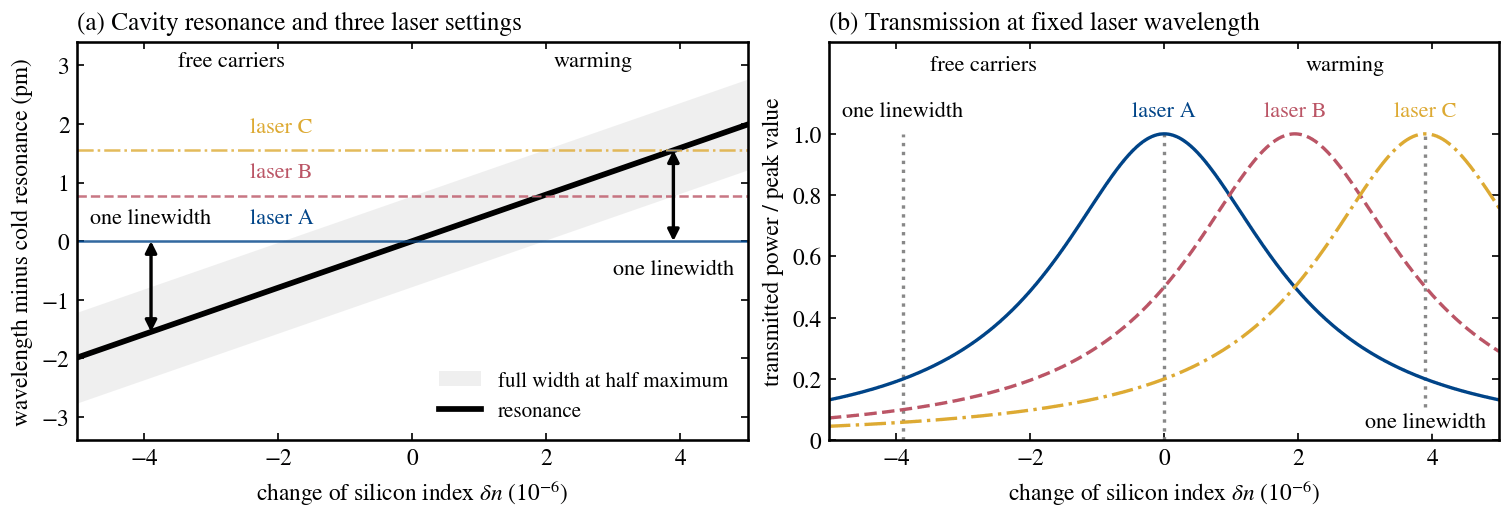

Light resonates in a cavity when its wave fits back onto itself. If the silicon index $n$ rises, the wavelength inside shrinks, so a longer vacuum wavelength is needed to fit. That is why the black line in (a) climbs.

Its slope follows from the model, a planar silicon–silica cavity near 1550 nm. About 0.89 of the electric energy sits in silicon, and only that share feels the change $\delta n$. With $n=3.48$, an index change of $10^{-6}$ moves the resonance by

$$1.55\times10^{6}\ \mathrm{pm}\times0.89\times\frac{10^{-6}}{3.48}\approx0.40\ \mathrm{pm}.$$

Stored light leaks away and is absorbed, which gives the resonance a width $w$, the height of the grey band. For a laser a distance $d$ from resonance, the transmission relative to its peak is

$$T=\frac{1}{1+4(d/w)^2}.$$

Each curve in (b) therefore peaks where its laser line crosses the black line in (a).

Now suppose laser A, set to the cold resonance, drops to one fifth of its peak. Then $4(d/w)^2=4$, so the resonance has moved by one linewidth. But $d$ enters squared: warming, which raises the index, and free carriers, which lower it, give the same reading.

A second laser setting can separate them. Compare B's height at the right-hand dotted line with its height at $\delta n=0$. After one linewidth of warming, B would report that nothing had happened. C does better: follow its curve to both outer dotted lines. One explanation predicts full transmission, the other less than a tenth.

**The measurement**

1. With a probe too weak to shift the resonance itself, record the cold peak.
2. Apply the disturbance and confirm that A falls to one fifth.
3. Repeat the same disturbance with the laser at C, and divide by the cold peak.

A high reading means warming dominates; a low one, carriers. The curves assume that only the index changes. Carriers also absorb, which would lower and broaden the peak, so scan the whole line if the readings match neither prediction.